Dear colleague,

The thermodynamic charge-transition level ε(q/q′) of a defect is the Fermi level at which its charge states q and q′, each in its own relaxed geometry, have the same formation energy. I derive it here for you, show that the atomic chemical potentials drop out of it, and evaluate the (+/−) level of a model for Si on the Al site in AlN. The derivation holds for GaN, AlN or any other host that meets the following premises.

Premises and conventions

1. The defects are dilute and do not interact. Each occupies one of a set of equivalent sites. The perfect host has its valence-band maximum at E_V, its conduction-band minimum at E_C, and a gap E_g = E_C − E_V.

2. The defect in charge state q carries the charge qe, with e > 0. Thus q electrons have been removed from the neutral defect, or −q added if q is negative. E(q) is the total energy of a crystal with one such defect, minimised over the nuclear positions at that q, and E_host is the energy of the crystal without it. Energy differences are taken in the limit of a large crystal. The electrostatic potential far from the defect is that of the perfect host, so that E(q) and E_V refer to one zero of potential.

3. Making the defect adds n_i neutral atoms of species i, with n_i negative for atoms removed. The charge states being compared have the same n_i, although their geometries may differ.

4. Atoms are exchanged with reservoirs at chemical potentials μ_i, and electrons with a reservoir at μ_e = E_V + E_F. The Fermi level E_F is therefore counted upward from the valence-band maximum. Charge states and geometries are in equilibrium at temperature T, and k is Boltzmann's constant.

5. Each charge state is a single energy level of multiplicity g_q, which counts spin states and equivalent orientations. Vibrational free energy and pressure-volume work are left out, and the band edges are held fixed.

The formation energy

In the grand canonical distribution a state has the weight exp(−Ω/kT). Here Ω is its energy minus, for each kind of particle, the chemical potential times the number of particles. The formation energy is the change of Ω when one defect is put into the perfect crystal.

The energy changes by E(q) − E_host, and the number of atoms of species i changes by n_i. The number of electrons, beyond those that the neutral atoms bring with them, changes by −q. Hence

E_form(q; E_F) = E(q) − E_host − Σ_i n_i μ_i + q(E_V + E_F).   (1)

The last term has a plus sign because each electron taken from the defect is delivered to the reservoir, whose energy rises by μ_e. By premises 1 and 2, E(q) is a property of one isolated defect and does not depend on E_F. Equation (1) is then a straight line of slope q:

E_form(q; E_F) = E_form(q; 0) + qE_F.   (2)

The crossing of two lines

For q ≠ q′ the slopes differ, so the two lines cross once. At the crossing, E_F = ε(q/q′), we have

E_form(q; 0) + qε = E_form(q′; 0) + q′ε.

Collecting the terms in ε gives (q′ − q)ε = E_form(q; 0) − E_form(q′; 0), and so

ε(q/q′) = [E_form(q; 0) − E_form(q′; 0)]/(q′ − q).   (3)

Exchanging q and q′ reverses the signs of both numerator and denominator, so the order of the labels does not matter. To see which state lies lower on either side, subtract the two lines (2) and use (3) to eliminate the intercepts:

E_form(q; E_F) − E_form(q′; E_F) = (q − q′)(E_F − ε).   (4)

For q > q′ this is negative when E_F < ε. The more positive state is thus favoured below the level, and the more negative state above it. The crossing marks a change of ground state within the gap if 0 < ε < E_g and no third state lies lower there.

Why the chemical potentials cancel

Insert (1), at E_F = 0, into the numerator of (3). E_host is common to both states, and by premise 3 so is Σ_i n_i μ_i. What remains is E(q) − E(q′) + (q − q′)E_V. Division by q′ − q gives

ε(q/q′) = [E(q) − E(q′)]/(q′ − q) − E_V.   (5)

No atomic chemical potential appears. When you change the μ_i, all the lines of one defect move up or down by the same amount, and their crossings stay at the same E_F. Had the two states different compositions n_i and n_i′, the term −Σ_i (n_i − n_i′)μ_i/(q′ − q) would survive in (5). It is premise 3 that removes it.

The level is also independent of the zero of potential. Raising the electrostatic potential everywhere by V adds qeV to E(q) and −eV to E_V. The first term of (5) then changes by −eV and the second by +eV, leaving ε as it was.

What the level says about populations

A site is either perfect, with weight 1, or holds the defect in state q, with weight

w_q = g_q exp[−E_form(q; E_F)/kT].

The concentration N_q of defects in state q is proportional to w_q, and the fraction of the defects in that state is f_q = w_q/Σ w, the sum running over all charge states. With (4),

N_q/N_q′ = (g_q/g_q′) exp[(q − q′)(ε − E_F)/kT].   (6)

The factor exp(Σ_i n_i μ_i/kT) is common to all the w_q and cancels from the fractions. These fractions are probabilities conditional on the site holding a defect. You can therefore also use them when the number of defects was fixed during growth, provided the charge states and geometries still equilibrate.

Setting the ratio (6) equal to 1 shows that the two populations are equal at

E_F* = ε + [kT/(q − q′)] ln(g_q/g_q′).   (7)

For equal multiplicities this is the level itself.

Three charge states and negative U

For a centre with the states +, 0 and −, equation (3) gives

ε(+/0) = E_form(0; 0) − E_form(+; 0),
ε(0/−) = E_form(−; 0) − E_form(0; 0),
ε(+/−) = [E_form(−; 0) − E_form(+; 0)]/2.   (8)

Adding the first two shows that ε(+/−) is their mean. Their difference defines the effective correlation energy,

U = ε(0/−) − ε(+/0) = E(+) + E(−) − 2E(0),   (9)

where the second form follows from (5). U is the energy needed to turn two neutral defects into one positive and one negative defect.

By (4), the neutral state lies below both others when ε(+/0) < E_F < ε(0/−). For U < 0 this interval is empty. The ground state then passes directly from + to − at ε(+/−), taking up two electrons together. The terms in E_F cancel from the sum of the + and − lines, so at any Fermi level

E_form(+; E_F) + E_form(−; E_F) − 2E_form(0; E_F) = U.   (10)

At their crossing the + and − lines are equal, and (10) puts the neutral line at −U/2 above them.

The mean charge of the centre, e(f₊ − f₋), vanishes where w₊ = w₋, which is at the E_F* of (7) for the pair (+/−). Each of these two weights there equals their geometric mean, which by (10) is w₀[√(g₊g₋)/g₀] exp(−½U/kT). The neutral fraction at E_F* is therefore

f₀ = 1/{1 + 2[√(g₊g₋)/g₀] exp(−½U/kT)}.   (11)

Numerical illustration: Si on the Al site in AlN

Here n_Si = +1 and n_Al = −1, so the chemical potentials enter (1) as μ_Al − μ_Si. For the gap I take the compiled room-temperature value E_g = 6.015 eV (Feneberg 2010). The defect is a three-state model whose parameters are all assumed, so the resulting levels belong to the model and are not data for the material.

The positive state is the ionised donor. The neutral state binds one electron at an energy E_d below the conduction-band minimum:

E(0) = E(+) + E_C − E_d.

The negative state, the DX state, holds two electrons in a localised orbital whose energy falls with a bond-stretching displacement Q:

E(−; Q) = E(+) + 2E_C + W − bQ + ½KQ².

W is the cost of placing two electrons from the band edge in that orbital at Q = 0, b is the force driving the displacement, and K is the restoring stiffness. Premise 2 requires the minimum over Q. The derivative −b + KQ vanishes at Q₀ = b/K, where the energy has fallen by E_rel = ½b²/K. Equations (5) and (9) then give

ε(+/0) = E_g − E_d,
ε(0/−) = E_g + W − E_rel + E_d,
ε(+/−) = E_g + (W − E_rel)/2,
U = W − E_rel + 2E_d.   (12)

I assume E_d = 0.06 eV, W = 1.6 eV, b = 4 eV/Å and K = 4 eV/Å². These give Q₀ = 1 Å and E_rel = 2 eV. The one-electron levels are ε(+/0) = 5.955 eV and ε(0/−) = 5.675 eV, so U = -0.280 eV. Without the relaxation U would be W + 2E_d = 1.72 eV. The displacement is thus what makes U negative in this model.

To follow the route through the formation energies, write E_form(+; 0) = A + Δ. Here A is its value under a reference growth condition, and Δ is the change of μ_Al − μ_Si from that condition. By (1), the other intercepts are

E_form(0; 0) = A + Δ + E_g − E_d,
E_form(−; 0) = A + Δ + 2E_g + W − E_rel.

I assume A = −3 eV and compare the reference condition with a second one at an assumed Δ = −1.5 eV. The intercepts for +, 0 and −, in that order, are

reference condition: -3.000, 2.955 and 8.630 eV;
second condition: -4.500, 1.455 and 7.130 eV.

Equation (8) gives ε(+/−) = 5.815 eV from the first set and 5.815 eV from the second. The formation energy at the crossing, in contrast, drops from 2.815 eV to 1.315 eV. At T = 300 K the lower value is 51 kT, so the weights w_q there are far below 1, in keeping with premise 1.

The plot below shows the formation energies against E_F near the conduction-band minimum, with all three charge states for the reference condition and only the lowest state for the second condition, Δ = −1.5 eV. For the reference condition you can see the neutral line pass −U/2 = 0.140 eV above the crossing of the + and − lines, so the neutral state is never the ground state. The second condition lowers the lines together, and the kink where the ground state changes from + to − stays at ε(+/−) = 5.815 eV.

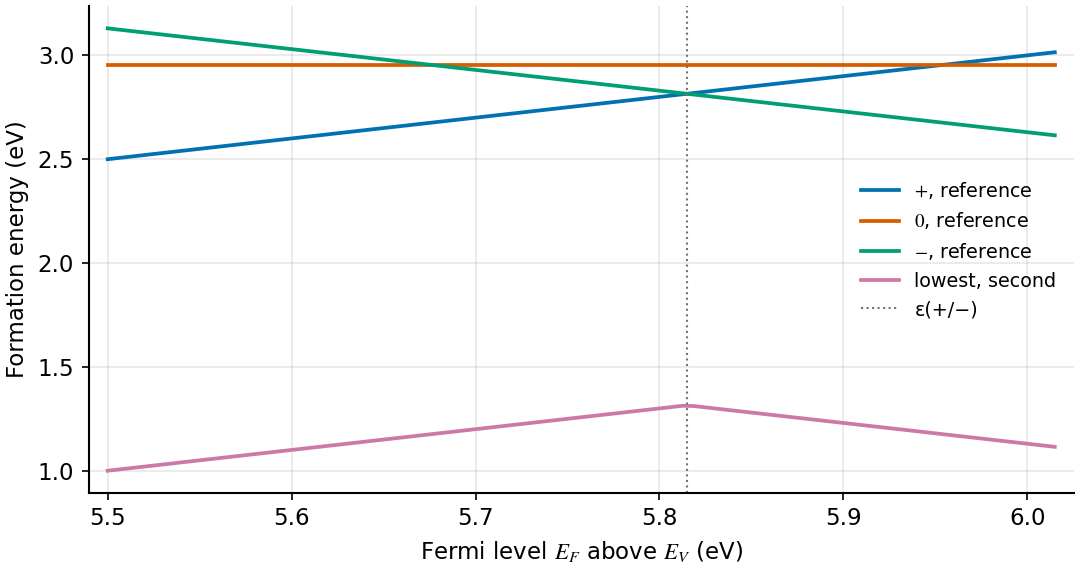

With assumed multiplicities g₊ = 1, g₀ = 2 and g₋ = 3, equation (7) places equal + and − populations 14.2 meV below the level at this temperature. The neutral fraction there is 0.256 %, by (11). By (6), the ratio N₋/N₊ rises tenfold for each (kT/2) ln 10 = 29.8 meV by which you raise the Fermi level.

Under both growth conditions, the model's (+/−) DX level lies 5.815 eV above the valence-band maximum, which is 0.200 eV below the conduction-band minimum.

With best regards